# Truncating the perturbation series for a two-level coupling

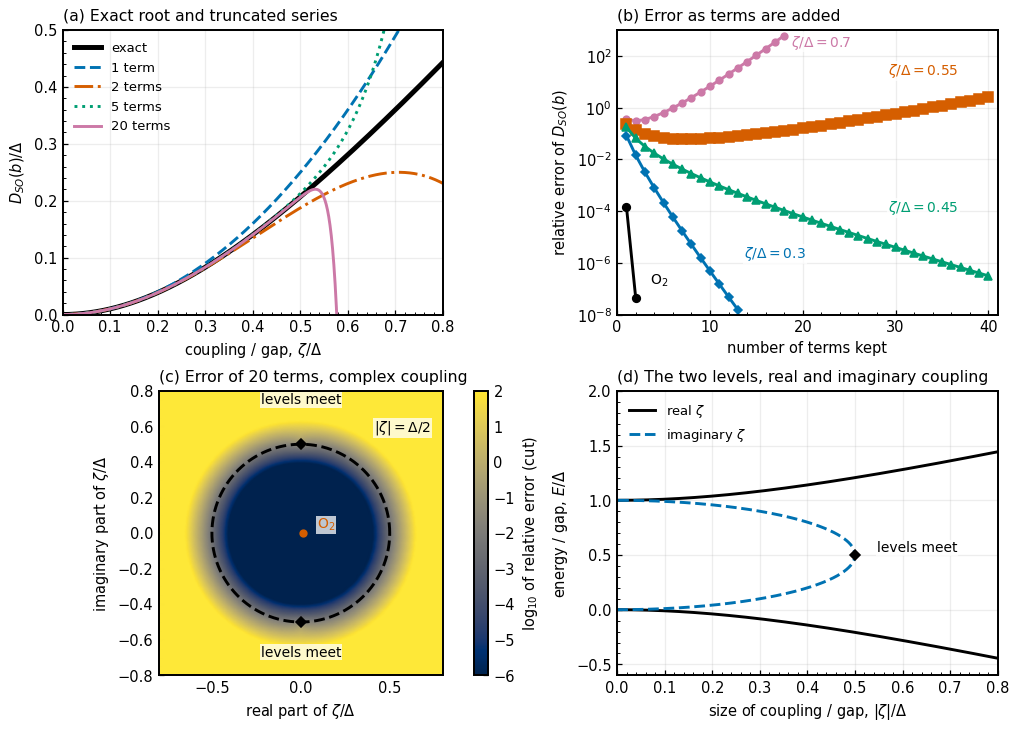

In this model of ground-state O₂, spin-orbit coupling $\zeta$ mixes the $M_S=0$ component of X ³Σg⁻ with b ¹Σg⁺, a gap $\Delta$ above. The resulting downward shift, $D_{SO}(b)$, is expanded in powers of $w=(\zeta/\Delta)^2$:

$$D_{SO}(b)/\Delta = w - w^2 + 2w^3 - \dots$$

**1. Can you recover $\zeta/\Delta$ for O₂ from panel (b) alone?**

Yes. For small $w$, the relative error of one term is about $w$. Read the upper black point and take the square root; the result should match the O₂ marker in panel (c). A second term is unnecessary here: the atomic $\zeta$ used is itself about 9% below the computed molecular coupling.

**2. At $\zeta/\Delta=0.55$, where should you stop?**

The ratio of term $k+1$ to term $k$ has magnitude $w(4k-2)/(k+1)$. With $w=0.3025$ it reaches 1 at $k\approx7.6$, so the terms shrink until about the eighth, then grow. The orange squares bottom out there. Their height at the minimum is the best accuracy that any truncation of this series offers at this coupling.

**3. The exact curve in (a) is smooth at 0.5. What sets the limit there?**

Follow the dashed branches in (d). For imaginary $\zeta$ the levels attract and meet, because $\sqrt{\Delta^2/4+\zeta^2}$ vanishes. Circling that point once in the complex plane exchanges the two levels, which a convergent power series cannot reproduce. The distance from the origin to this branch point therefore limits the series in every direction, including along the real axis, where the levels repel.

**4. How would panel (c) change with 40 terms?**

Use (b) as a radial probe. Between 20 and 40 terms, the green error at 0.45 falls below $10^{-6}$, the colour scale's floor, while the orange error at 0.55 rises above 1. The dark disc would grow and the yellow region would close in, squeezing the transition towards the dashed circle. More terms sharpen the boundary but leave its radius fixed.